# The surface acoustic wave anomaly at half filling

## Conventions and claim

**Which particles, in which field.** Spin-polarized electrons of charge $-e$ and areal density $n$ move in the $xy$ plane at zero temperature, in a field $B$ along $+z$. Units are SI. Each electron is bound to two flux quanta $h/e$, and the attached flux is replaced by its mean. The resulting composite fermions feel the field

$$B^*=B-\frac{2h}{e}\,n, \tag{1}$$

which vanishes at filling $\nu=nh/eB=1/2$. Equation (1) is taken to hold locally, so a density wave is also a wave of $B^*$. The fermions form a gas with energies $\xi_k=\hbar^2k^2/2m^*$, for which

$$k_F=\sqrt{4\pi n},\qquad v_F=\frac{\hbar k_F}{m^*},\qquad N=\frac{m^*}{2\pi\hbar^2},\qquad B_{1/2}=\frac{\hbar k_F^2}{e}. \tag{2}$$

Here $N$ is the density of states per area and $B_{1/2}$ is the field at half filling. The relaxation time is $\tau$ and the mean free path is $\ell=v_F\tau$.

**What the sound wave supplies.** The electron sheet lies on the surface of a half-space of relative permittivity $\varepsilon_r$, with vacuum above. A surface wave runs along $x$ with wavenumber $q$, speed $v_s$ and frequency $\omega=v_sq$. Complex amplitudes multiply $e^{i(qx-\omega t)}$. The real electric field is electrostatic, so $E_y=0$. A wave of sheet charge $Q$ makes a potential that falls off as $e^{-q|z|}$, and by Gauss's law its value in the sheet is $Q/C$, with $C=\varepsilon_0(1+\varepsilon_r)q$.

**What $\alpha^2$ means, and where the shift is measured from.** The wave is one elastic mode with displacement $u$, inertia $M$ per area and frequency $\omega_0$ when the sheet is insulating. Piezoelectricity attaches to it a potential $\Phi_p=\beta u$ in the sheet, with $\beta$ real. The interaction energy $Q\Phi_p$ per area gives

$$M\ddot u=-M\omega_0^2u-\beta Q,\qquad \alpha^2\equiv\frac{\beta^2C}{M\omega_0^2}. \tag{3}$$

A perfect conductor cancels the potential with $Q=-C\Phi_p$, and then $\omega^2=\omega_0^2(1-\alpha^2)$. We work to first order in $\alpha^2$ and measure $\Delta v$ from the speed under this perfect conductor.

**Two conductivities appear in the claim.** One is $\sigma_T$, the response of the composite fermions to the transverse field that they feel. The other is $\sigma_{xx}$, the longitudinal response of the electrons. Put $r=q/k_F$ and $q_s=e^2N/[\varepsilon_0(1+\varepsilon_r)]$. For $B^*=0$, $q\ell\gg1$, $r\ll1$, $v_s\ll v_F$ and $q\ll q_s$, the claim is

$$\sigma_T=\frac{e^2k_F}{2\pi\hbar q},\qquad \sigma_{xx}=\frac{e^2}{8\pi\hbar}\,\frac{q}{k_F}, \tag{4}$$

$$\frac{\Delta v}{v_s}=\frac{\alpha^2/2}{1+(\sigma_{xx}/\sigma_m)^2},\qquad \sigma_m=\varepsilon_0(1+\varepsilon_r)v_s. \tag{5}$$

## First route: kinetic equation and resistivity tensor

**Moving flux makes an electric field.** Let $\mathbf j$ be the electric current per width. Continuity reads $e\,\partial_tn=\partial_xj_x$. With (1), Faraday's law $\partial_xE^s_y=-\partial_tB^*$ then gives a statistical field $E^s_y=(2h/e^2)j_x$. We adopt the rotationally covariant form of this relation, so the fermions feel

$$\mathbf E^*=\mathbf E+\frac{2h}{e^2}\,\hat{\mathbf z}\times\mathbf j. \tag{6}$$

**The collisions must conserve particles.** Write the change in the distribution as $(-\partial f_0/\partial\xi)\,\varphi(\theta)$, where $f_0$ is the Fermi function and $\theta$ is the angle of the velocity from the $x$ axis. Expand $\varphi=\sum_p\varphi_pe^{ip\theta}$. The density change is $N\varphi_0$, so collisions relax $\varphi$ toward $\varphi_0$. The linearized Boltzmann equation is

$$\left(-i\omega+iqv_F\cos\theta+\omega_c\partial_\theta\right)\varphi+\frac{\varphi-\varphi_0}{\tau}=-ev_F\left(E^*_x\cos\theta+E^*_y\sin\theta\right), \tag{7}$$

with $\omega_c=eB^*/m^*$ evaluated at the mean density. The modulation of $B^*$ drops out at linear order, because a Lorentz force does not change an isotropic distribution.

**Two parameters control the solution.** They are

$$w=\frac{1}{q\ell}-i\frac{v_s}{v_F},\qquad b=\frac{\omega_c}{qv_F}=\frac{B^*}{B_q},\qquad B_q=\frac{\hbar k_Fq}{e}=rB_{1/2}. \tag{8}$$

For any vector define $a_\pm=a_x\mp ia_y$. The harmonics of (7) with $p\ne0$ become

$$2(w+ipb)\varphi_p+i(\varphi_{p-1}+\varphi_{p+1})=-\frac eq\left(E^*_+\delta_{p,1}+E^*_-\delta_{p,-1}\right). \tag{9}$$

The harmonic $p=0$ is the continuity equation.

**Where the density gradient goes.** In the equations for $p=\pm1$, move $\varphi_0$ to the right side. It adds $iq\varphi_0/e$ to the $x$ component of the field. This turns $\mathbf E$ and $\mathbf E^*$ into electrochemical fields, written $\boldsymbol{\mathcal E}$ and $\boldsymbol{\mathcal E}^*$. We define $\sigma_{xx}=j_x/\mathcal E_x$.

**The higher harmonics can be eliminated.** For $p\ge1$ put $D_p=2(w+ipb)+i\varphi_{p+1}/\varphi_p$. For $p\ge2$, equation (9) says $\varphi_p/\varphi_{p-1}=-i/D_p$. Hence $D_p=2(w+ipb)+1/D_{p+1}$, and negative $p$ gives the same with $b$ reversed. The solution that decays at large $|p|$ obeys $g_\pm\varphi_{\pm1}=-(e/q)\mathcal E^*_\pm$, where

$$g_\pm=2(w\pm ib)+\cfrac{1}{2(w\pm2ib)+\cfrac{1}{2(w\pm3ib)+\cdots}}. \tag{10}$$

The current is $j_\pm=-eNv_F\varphi_{\pm1}$. Since $Nv_F=k_F/h$, the fermion resistivity follows from $\mathcal E^*_\pm=(h/e^2)\,r\,g_\pm j_\pm$.

**At half filling the fraction repeats itself.** For $b=0$ both $g_\pm$ equal a number $g$ with $g=2w+1/g$. The root with positive real part gives

$$g=w+\sqrt{1+w^2},\qquad \sigma_T=\frac{e^2}{h}\,\frac{k_F}{q\,g}. \tag{11}$$

As $w\to0$, $g\to1$, which is the first formula of (4). The leading correction is $g\simeq1+w$, of first order in $1/q\ell$ and in $v_s/v_F$.

**Why the mass and the scattering cancel.** For a purely transverse field at $b=0$, the solution of (7) is odd in $\theta$ and $\varphi_0=0$. Solving directly gives

$$\sigma_T=\frac{e^2Nv_F}{q}\left\langle\frac{\sin^2\theta}{w+i\cos\theta}\right\rangle,$$

where the brackets average over $\theta$. As $w\to0$ the real part of $1/(w+i\cos\theta)$ becomes $\pi\delta(\cos\theta)$, and the average tends to 1. The current is thus carried by fermions that move along the wave fronts. For real $w$, their share of the Fermi circle is proportional to $1/q\ell$ and each is accelerated for a time $\tau$, so $\tau$ cancels. The mass cancels in the product $Nv_F$.

**Resistivities add, and then the tensor is inverted.** Because $(\hat{\mathbf z}\times\mathbf j)_\pm=\mp ij_\pm$, equation (6) gives $\mathcal E_\pm=(h/e^2)(rg_\pm\pm2i)j_\pm$. With $\mathcal E_y=0$ and $j_x=(j_++j_-)/2$,

$$\sigma_{xx}=\frac{e^2}{2h}\left[\frac{1}{rg_++2i}+\frac{1}{rg_--2i}\right]\simeq\frac{e^2r}{4h}\,G,\qquad G=\frac{g_++g_-}{2}. \tag{12}$$

The last step needs $r|g_\pm|\ll1$. For $b=0$ and $w\to0$ we have $G=1$, and $e^2r/4h$ is the second formula of (4). The inversion explains why $\sigma_{xx}$ rises with $q$ while $\sigma_T$ falls: a large Hall resistivity makes $\sigma_{xx}$ proportional to the fermion resistivity.

**The sheet screens the piezoelectric field.** Continuity gives $Q=j_x/v_s$, and $\varphi_0=-Q/eN$. The driving field is the sum of the piezoelectric, Coulomb and density-gradient terms:

$$\mathcal E_x=-iq\Phi_p-\frac{ij_x}{\sigma_m}\left(1+\frac{q}{q_s}\right).$$

For $q\ll q_s$ drop the last term in the bracket. With $s=\sigma_{xx}/\sigma_m$, the relation $j_x=\sigma_{xx}\mathcal E_x$ then gives

$$Q=-C\Phi_p\,\frac{is}{1+is}.$$

**The charge acts back on the wave.** Inserting this in (3) gives $\omega^2=\omega_0^2[1-\alpha^2is/(1+is)]$. Take the square root and subtract the perfect-conductor value. The complex frequency shift at fixed $q$ is

$$\frac{\delta\omega}{\omega}=\frac{\alpha^2/2}{1+is}. \tag{13}$$

For real $s$ its real part is (5). Its imaginary part is negative, and the amplitude decays per unit length at the rate $\kappa=q(\alpha^2/2)\,s/(1+s^2)$.

## Second route: golden rule and energy balance

**Prescribe the density and ask what it costs.** This route uses quantum transition rates in a collisionless gas at mean field $B^*=0$. Impose a density wave $\delta n=n_1\cos(qx-\omega t)$. By continuity its longitudinal current has amplitude $j_0=e\omega n_1/q$. The mean power absorbed per area defines a real conductivity through

$$P=\frac{j_0^2}{2\sigma_{xx}}. \tag{14}$$

**A density wave is a transverse vector potential.** By (1) the wave carries $\delta B^*=-(2h/e)\,\delta n$. This is the curl of

$$A_y=-A_0\sin(qx-\omega t),\qquad A_0=\frac{2hn_1}{eq}.$$

The associated transverse electric field has amplitude $\omega A_0=(2h/e^2)j_0$. The perturbation $ev_yA_y$ takes a fermion from $\mathbf k$ to $\mathbf k+q\hat{\mathbf x}$, with a matrix element of modulus $e\hbar k_yA_0/2m^*$.

**The absorption is a sum over particle–hole pairs.** Each transition takes up $\hbar\omega$. With occupation numbers $f_{\mathbf k}$, the golden rule gives

$$P_T=2\pi\omega\int\frac{d^2k}{(2\pi)^2}\left(\frac{e\hbar k_yA_0}{2m^*}\right)^2\left(f_{\mathbf k}-f_{\mathbf k+\mathbf q}\right)\delta(\xi_{\mathbf k+\mathbf q}-\xi_{\mathbf k}-\hbar\omega). \tag{15}$$

Define $k_{1,2}=m^*\omega/\hbar q\mp q/2$. The delta function sets the initial $k_x$ to $k_1$ and the final one to $k_2$, and leaves a factor $m^*/\hbar^2q$.

**The Pauli principle leaves two short segments.** Put $K_{1,2}=(k_F^2-k_{1,2}^2)^{1/2}$. The initial state is filled and the final state empty when $K_2<|k_y|<K_1$. Since $K_1^2-K_2^2=2m^*\omega/\hbar$, to first order in $\omega$

$$\int k_y^2\,dk_y=\frac23\left(K_1^3-K_2^3\right)\simeq\frac{2m^*\omega K}{\hbar},\qquad K=\sqrt{k_F^2-\frac{q^2}{4}}.$$

The expansion parameter is $m^*\omega/\hbar qk_F=v_s/v_F$. Collecting the factors,

$$P_T=\frac12\,\frac{e^2K}{2\pi\hbar q}\,(\omega A_0)^2. \tag{16}$$

The coefficient of $(\omega A_0)^2/2$ is $\sigma_T$. For $r\ll1$ we have $K\to k_F$, which gives the first formula of (4). The squared matrix element supplies $1/m^{*2}$, while the delta function and the length of the segments each supply one power of $m^*$.

**The compression absorbs energy too.** For $r\ll1$ and $v_s\ll v_F$, the density wave is held by a total scalar potential energy of amplitude $V_0=n_1/N$. Its matrix element $V_0/2$ is even in $k_y$ and the transverse one is odd, so the cross term integrates to zero. Repeat (15) with this matrix element and with $\int dk_y=2(K_1-K_2)\simeq2m^*\omega/\hbar k_F$. The two losses, expressed through $j_0$, are

$$P_L=\frac{j_0^2}{2}\,\frac{h}{e^2}\,r,\qquad P_T=\frac{j_0^2}{2}\,\frac{h}{e^2}\,\frac4r. \tag{17}$$

Their ratio is $P_L/P_T=r^2/4$. To leading order in $r$, equation (14) therefore gives

$$\sigma_{xx}=\left(\frac{e^2}{2h}\right)^2\frac{1}{\sigma_T}=\frac{e^2}{8\pi\hbar}\,\frac{q}{k_F}.$$

This is the second formula of (4), found without a Hall tensor. Charge cannot move along $x$ without dragging flux, and the induced transverse current acts as an eddy-current brake.

**The charge wave is an overdamped coordinate.** Let brackets now denote an average over a wavelength. The stored energy per area is $\langle Q^2\rangle/2C+\langle Q\Phi_p\rangle$. The compression energy $\langle\delta n^2\rangle/2N$ is $q/q_s$ times the first term and is dropped. By continuity the dissipated power is $P=\langle\dot Q^2\rangle/\sigma_{xx}q^2$. With $P/2$ as Rayleigh's dissipation function, friction balances the restoring force:

$$\frac{\dot Q}{\Omega}+Q=-C\Phi_p,\qquad \Omega=\frac{\sigma_{xx}q^2}{C}=s\,\omega. \tag{18}$$

So $s=\sigma_{xx}/\sigma_m$ is the ratio of the charge relaxation rate to the sound frequency. At a point where $\Phi_p=\Phi_0\cos\omega t$, the steady solution is

$$Q=-C\Phi_0\,\frac{s^2\cos\omega t+s\sin\omega t}{1+s^2}.$$

**The in-phase charge sets the speed.** Multiply (3) by $u$ and average. This gives the virial relation $M\omega^2\langle u^2\rangle=M\omega_0^2\langle u^2\rangle+\langle Q\Phi_p\rangle$. The steady solution has $\langle Q\Phi_p\rangle=-C\beta^2\langle u^2\rangle s^2/(1+s^2)$, so

$$\frac{\Delta v}{v_s}=\frac{\alpha^2}{2}\left(1-\frac{s^2}{1+s^2}\right)=\frac{\alpha^2/2}{1+s^2},$$

which is (5). The loss $P$ divided by the mode energy $M\omega^2\langle u^2\rangle$ is $\alpha^2\omega s/(1+s^2)$. Dividing by $2v_s$ reproduces the $\kappa$ of the first route.

## The width in $B^*$

**The field scale contains neither mass nor scattering.** The cyclotron radius is $R_c=\hbar k_F/e|B^*|$, so $|b|=1/qR_c$. The unit $B_q$ of (8) is the field at which $qR_c=1$. At fixed $n$ and $v_s$ it is proportional to the sound frequency.

**The continued fraction is a ratio of Bessel functions.** For $b>0$ put $X=1/b$ and $\lambda=-iw/b$. The recurrence $J_{\mu-1}+J_{\mu+1}=(2\mu/X)J_\mu$ shows that $\varphi_p\propto(-1)^pJ_{p+\lambda}(X)$ is the decaying solution of (9) for $p\ge2$. Treating negative $p$ in the same way gives

$$g_\pm=\pm i\,\frac{J_{\pm\lambda}(X)}{J_{1\pm\lambda}(X)}. \tag{19}$$

As $w\to0$, $g_\pm\to\pm iJ_0/J_1$, and the two terms of $G$ cancel except at the zeros of $J_1$, where $\sigma_{xx}$ has peaks. The outermost pair lies at $B^*=\pm B_1$, with $B_1=B_q/X_1$ and the first zero $X_1$ equal to 3.832.

**The second route finds the same resonances.** Suppose the Landau levels are high and weakly broadened, and $\omega\ll|\omega_c|$, so that absorption takes place within one level. By the correspondence principle the matrix element is an orbit average. On an orbit $x=x_0+R_c\sin\theta$, $v_y=v_F\sin\theta$,

$$\left\langle v_ye^{iqx}\right\rangle=iv_FJ_1(qR_c)\,e^{iqx_0}.$$

At the zeros of $J_1$ this contribution to the brake vanishes, and by (14) a smaller loss means a larger $\sigma_{xx}$.

**A width needs a baseline.** By (12) and (13),

$$\frac{\Delta v}{v_s}=\frac{\alpha^2}{2}S(b),\qquad S=\operatorname{Re}\frac{1}{1+is_0G},\qquad s_0=\frac{e^2r}{4h\sigma_m}. \tag{20}$$

$G$ is even in $b$. For $1\ll|b|\ll1/r$, equation (10) gives the Drude value $G\to2w$, which defines the baseline $S_\infty$. In the quasi-static limit, $v_s/v_F\to0$ at fixed $q\ell$, $w=1/q\ell$ is real and $m^*$ drops out of (20). Then $G(0)>2w$ by (11), so the speed at $B^*=0$ lies below the baseline by the fraction $(\alpha^2/2)[S_\infty-S(0)]$, which we call the depth. Let $b_h$ be the point beyond the outermost resonance where $S=[S(0)+S_\infty]/2$. The full width at half depth is

$$\Delta B^*=2b_hB_q. \tag{21}$$

At fixed density this is also the width in $B$.

**Numbers for a model sheet on GaAs at 3.4 GHz.** We use the compiled static permittivity 12.87 (Rakita 2019, 300 K) and assume that it holds at the temperature of the model. The assumed parameters are a density of 10¹¹ cm⁻², a sound speed of 3000 m/s and a coupling $\alpha^2$ of 6 × 10⁻⁴. The results below belong to this model.

The wavelength is 882 nm and $r$ is 0.0635. Half filling lies at 8.27 T, the scale $B_q$ is 0.525 T, and $B_1$ is 0.137 T. Equation (4) gives a conductivity of 6.15 × 10⁻⁷ S, against a $\sigma_m$ of 3.68 × 10⁻⁷ S, so $s_0$ is 1.67. For three assumed mean free paths, (19)–(21) give in the quasi-static limit:

| $\ell$ (nm) | $q\ell$ | $G(0)$ | Depth in $\Delta v/v_s$ | $b_h$ | $\Delta B^*$ (T) |
|---|---|---|---|---|---|
| 500 | 3.56 | 1.32 | 1.08 × 10⁻⁴ | 0.463 | 0.486 |
| 1000 | 7.12 | 1.15 | 1.82 × 10⁻⁴ | 0.385 | 0.404 |
| 2000 | 14.2 | 1.07 | 2.13 × 10⁻⁴ | 0.337 | 0.354 |

As $\ell$ grows, $G(0)$ approaches the disorder-free value 1. The width decreases, and in all three cases it exceeds the resonance separation $2B_1$. The independence of disorder in (4) thus concerns the conductivity at the centre. The depth and width depend on $\ell$ through the baseline and the line shape.

Inserting (19) in (20) gives this line shape, plotted in the quasi-static limit for the three mean free paths at 3.4 GHz, with $s_0$ fixed at 1.67. The shift is even in $B^*$, so only positive fields are shown, on a logarithmic axis that spreads out the resonances; the vertical lines mark $B_1$ and the half-depth point for a mean free path of 1000 nm. As $\ell$ grows, a minimum of the speed deepens near $B_1$, weaker ones appear at lower fields, and the curve beyond $B_1$ climbs more steeply toward a higher baseline.

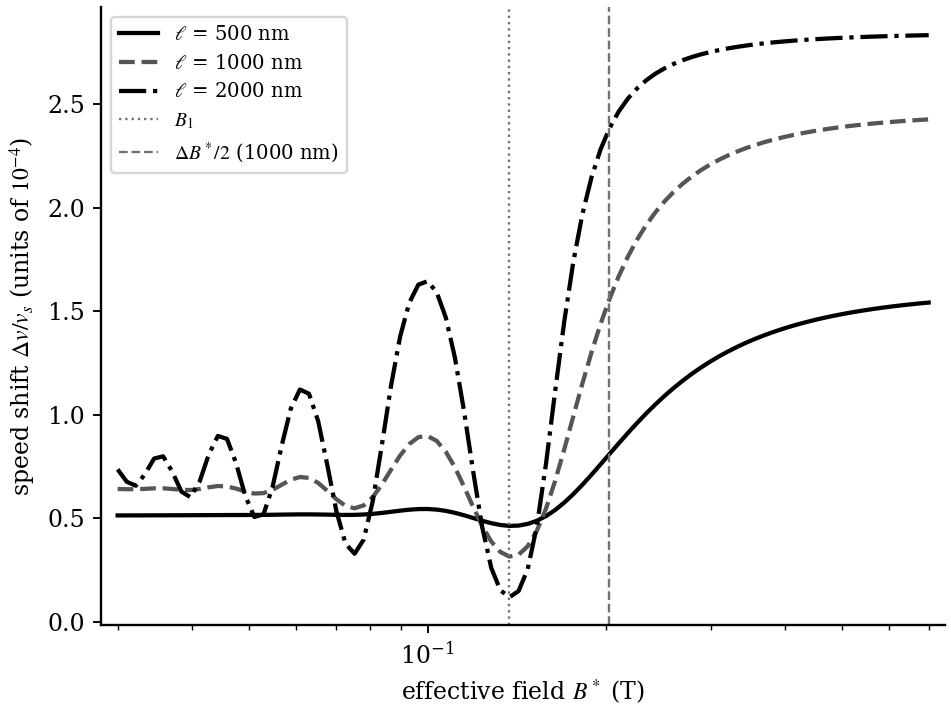

**How the mass returns.** Take an assumed $m^*$ of 0.5 electron masses and the middle row. Then $v_s/v_F$ is 0.116 and $q/q_s$ is 0.00523. Keeping the imaginary part of $w$ in (19) and (20) gives a width of 0.418 T and a depth of 1.23 × 10⁻⁴. The width changes by less than a tenth, and the depth changes by a larger fraction.

## What each route assumes

**Both routes.** The fermions are spin-polarized, at zero temperature, and form a circular Fermi sea. They interact through the mean attached flux and the mean Coulomb potential, with no further quasiparticle interaction. The response is linear. The sheet lies at the surface and couples to one elastic mode with $\alpha^2\ll1$. Equation (4) needs $r\ll1$ and $v_s\ll v_F$, and (5) needs in addition $q\ll q_s$ and a real $\sigma_{xx}$.

**The first route.** The fermions follow classical orbits, without Landau quantization. All harmonics other than the density relax with one time $\tau$. The statistical field has the full vector form (6), and the expansion in (12) needs $r|g_\pm|\ll1$. These premises do not require $q\ell\gg1$, so this route establishes the independence of disorder as the limit of (11). It also supplies the line shape and the width (21).

**The second route.** The fermions occupy plane-wave states without collisions, and the golden rule applies. Flux attachment enters through (1), with the premise that the attached flux does no net work, so that the real field supplies all the absorbed power. The stored energy of the charge wave is taken to be electrostatic. The absence of disorder is here a premise. Locating the resonances needs the additional assumption of high, weakly broadened Landau levels with $\omega\ll|\omega_c|$.

**Where they meet.** At $b=0$ and $w\to0$, the unexpanded form of (12) gives $1/\sigma_{xx}=(h/e^2)(4/r+r)$. These two terms are the losses $P_T$ and $P_L$ of (17). The quantum calculation also contains the factor $K/k_F=\sqrt{1-r^2/4}$ in (16), which the kinetic equation lacks. Both refinements are of relative order $r^2$, and for $r\to0$ the two routes give the same results (4) and (5).